Closed-time-path functional of a forced LC resonator: inductance and capacitance from coherence data

PROBLEM

A niobium LC resonator at T = 0.020 K is modelled as one lossless mode with flux Φ, charge Q and [Φ, Q] = iħ:

H0 = Q²/(2C) + Φ²/(2L), ω = 1/√(LC), ζ = √(L/C).

Here ζ is the characteristic impedance. A current J(t) adds −J(t)Φ to H0. The mode starts in the thermal state ρ = exp(−βH0)/Tr exp(−βH0), with β = 1/(kB T).

In the model, a two-level ancilla controls part of the current. Its operator σ has eigenvalues +1 and −1 and is conserved, and its own level splitting is removed by a rotating frame. The Hamiltonian is

H = H0 − [Js(t) + σ Jd(t)/2] Φ.

The ancilla starts in a superposition of both eigenstates, in a product state with the resonator. Two rectangular pulses of equal duration a are applied:

• Js = S during the first pulse, centred at t = 0, and Js = 0 otherwise.
• Jd = D during the second pulse, centred at t = τ, and Jd = 0 otherwise.

The off-diagonal element ρ₊₋ of the ancilla is measured after the second pulse and divided by its initial value. The ratio is written A exp(iφ), with A > 0.

Settings, taken as free of error:
a = 20 ps, S = 60 nA, D = 80 nA

Data, made for this exercise and rounded:
τ₁ = 30 ps: φ₁ = 1.138 rad
τ₂ = 2τ₁ = 60 ps: φ₂ = 1.343 rad
Both delays together: A = 0.627

The standard errors are 0.005 rad for each phase and 0.004 for A. They are independent and include the rounding. Phases are followed continuously from S = 0, so no multiple of 2π is missing. The resonance is known to lie below 1/(2τ₁) = 16.7 GHz.

(a) Derive the closed-time-path generating functional of the mode.
(b) Evaluate it for the two pulses.
(c) Infer ω, ζ, L and C from the phases.
(d) Derive how the phase errors carry through.
(e) Use A to test the stated temperature, and find the highest temperature allowed at two standard errors.

SOLUTION

(a) Generating functional

Since σ is conserved, its two eigenstates evolve with the currents J₊ = Js + Jd/2 and J₋ = Js − Jd/2. The resonator evolves with U₊ in one branch and with U₋ in the other. Tracing over the resonator gives

A exp(iφ) = Z[J₊, J₋] = Tr[U₊ ρ U₋†].

In these variables Jd = J₊ − J₋ and Js = (J₊ + J₋)/2.

In the interaction picture the flux is

Φ(t) = Φ cos ωt + ζQ sin ωt,

and therefore

[Φ(t), Φ(t′)] = −iħ G(t − t′), G(s) = ζ sin ωs.

Let χ(s) = Θ(s) G(s), where Θ is the unit step. For two functions f and g, write

(f, χg) = ∫∫ dt dt′ f(t) χ(t − t′) g(t′),

and likewise for other kernels. Set X± = (1/ħ) ∫ dt J±(t) Φ(t).

The commutator above is a number, so the Magnus series ends at second order. The interaction-picture evolution in each branch is

exp(iX±) exp(iα±), α± = (J±, χJ±)/(2ħ).

The free evolution cancels under the trace. With ⟨…⟩ the average in ρ,

Z = exp[i(α₊ − α₋)] ⟨exp(−iX₋) exp(iX₊)⟩.

The commutator of X₋ and X₊ is also a number. The Baker–Campbell–Hausdorff formula gives

exp(−iX₋) exp(iX₊) = exp[i(X₊ − X₋)] exp([X₋, X₊]/2).

Since G(s) = χ(s) − χ(−s),

[X₋, X₊]/2 = −(i/2ħ) [(J₋, χJ₊) − (J₊, χJ₋)].

Adding i(α₊ − α₋) collects all phase terms:

(i/2ħ) [(J₊, χJ₊) − (J₋, χJ₋) − (J₋, χJ₊) + (J₊, χJ₋)]
= (i/2ħ) (J₊ − J₋, χ(J₊ + J₋))
= (i/ħ) (Jd, χJs).

There remains the average of exp[i(X₊ − X₋)]. In a thermal state of a harmonic oscillator, an operator linear in Φ and Q has a Gaussian distribution with zero mean (Bloch's theorem). The average is therefore exp[−⟨(X₊ − X₋)²⟩/2].

With κ = coth(βħω/2), the thermal moments are

⟨Φ²⟩ = ħζκ/2, ⟨Q²⟩ = ħκ/(2ζ), ⟨ΦQ + QΦ⟩ = 0.

The symmetrised flux correlation is then

K(s) = (ħζκ/2) cos ωs.

The result is

ln Z[J₊, J₋] = (i/ħ) (Jd, χJs) − (1/2ħ²) (Jd, K Jd). (1)

For J₊ = J₋ = J the difference current vanishes, and Z[J, J] = 1. This is the conservation of the trace of ρ under a common drive.

(b) The two pulses

With τ ≥ a, every time in the second pulse is later than every time in the first, so Θ = 1 throughout the phase integral. Let

u = ωa/2, F = (sin u / u)².

The two double integrals in (1) follow from the Fourier integral of a rectangle:

∫∫ sin ω(t − t′) dt dt′ = a²F sin ωτ (t in the second pulse, t′ in the first),
∫∫ cos ω(t − t′) dt dt′ = a²F (both times in the second pulse).

Hence

φ(τ) = B sin ωτ, B = S D a² F ζ/ħ, (2)
Λ = −ln A = D² a² F ζκ/(4ħ) = D B κ/(4S). (3)

The phase contains the response χ and does not depend on T. The contrast A contains the fluctuations K and does not depend on τ.

(c) Inference from the phases

Let θ = ωτ₁. Since τ₂ = 2τ₁, equation (2) gives

φ₂/φ₁ = sin 2θ / sin θ = 2 cos θ.

The stated limit on the resonance means 0 < θ < π, where the cosine has a single inverse:

θ = arccos[φ₂/(2φ₁)] = 0.9397 rad,
ω/(2π) = θ/(2πτ₁) = 4.985 GHz.

The phase amplitude and the pulse factor are

B = φ₁/sin θ = 1.410 rad,
F = 0.9677.

Equation (2) then yields the impedance, and the definitions of ω and ζ yield the circuit elements:

ζ = ħB/(S D a² F) = 80.00 Ω,
L = ζ/ω = 2.554 nH,
C = 1/(ωζ) = 0.3991 pF.

(d) Errors from the phases

Let ε₁ = δφ₁/φ₁ and ε₂ = δφ₂/φ₂. To first order, differentiating cos θ = φ₂/(2φ₁) gives

δθ = cot θ (ε₁ − ε₂).

With g = cot θ / θ, the relative error of the frequency is

δω/ω = g(ε₁ − ε₂).

With k = cot²θ, the relation B = φ₁/sin θ gives

δB/B = ε₁ − cot θ δθ = (1 − k)ε₁ + kε₂.

The pulse factor also depends on ω:

δF/F = −h δω/ω, h = 2(1 − u cot u).

Since ζ is proportional to B/F,

δζ/ζ = (1 − k + hg)ε₁ + (k − hg)ε₂.

From L = ζ/ω and C = 1/(ωζ),

δL/L = [1 − k + (h − 1)g]ε₁ + [k − (h − 1)g]ε₂,
δC/C = −[1 − k + (h + 1)g]ε₁ − [k − (h + 1)g]ε₂.

The phase errors are independent, so the two terms in each line add in quadrature. The relative standard errors of the data are 0.44 % for φ₁ and 0.37 % for φ₂. The results are

ω/(2π) = 4.985 ± 0.022 GHz
ζ = 80.00 ± 0.23 Ω
L = 2.554 ± 0.012 nH
C = 0.3991 ± 0.0023 pF

The errors of L and C come from the same two phases. Their correlation coefficient is the sum of the products of corresponding terms, divided by the product of the relative standard errors. It equals 0.42.

A scale error common to both phases has ε₁ = ε₂ = ε. It leaves ω unchanged, changes ζ and L by the relative amount ε, and changes C by −ε.

(e) Temperature test

Equation (3) gives the thermal factor without ħ, a or F:

κ = 4SΛ/(DB).

The measured contrast gives Λ = 0.4668, and thus κ = 0.994.

Since δΛ = −δA/A, the relative error is

δκ/κ = −δA/(AΛ) − (1 − k)ε₁ − kε₂.

Adding the three independent terms in quadrature gives

κ = 0.994 ± 0.014.

At the stated temperature and the inferred frequency, coth(βħω/2) exceeds 1 by 1.3 × 10⁻⁵. The measured κ agrees with this prediction within one standard error. The excess over 1 is smaller than the standard error of κ, so these data do not resolve a temperature of 0.020 K.

They do set an upper limit. The factor coth[ħω/(2kB T)] increases with T. At two standard errors its largest allowed value is

κmax = κ + 2δκ = 1.021,

where δκ now denotes the standard error. Solving coth[ħω/(2kB Tmax)] = κmax at the inferred ω gives

Tmax = ħω / {kB ln[(κmax + 1)/(κmax − 1)]} = 53 mK.

The stated temperature lies below this limit.

Up to what temperature does the thermal factor stay within two standard errors of the measured κ? The plot shows coth[ħω/(2kB T)] against T at the inferred frequency ω/(2π) = 4.985 GHz, with the measured κ and κmax as horizontal lines. The curve is nearly flat around the stated 20 mK, then rises and crosses κmax at 53 mK.

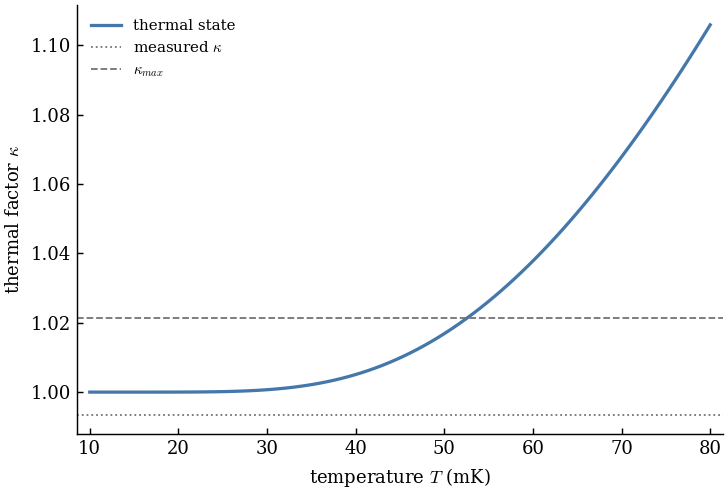

ANSWER

The model resonator has L = 2.554 ± 0.012 nH and C = 0.3991 ± 0.0023 pF, with a resonance at 4.985 ± 0.022 GHz. The contrast is consistent with the stated thermal start and limits the mode temperature to 53 mK at two standard errors.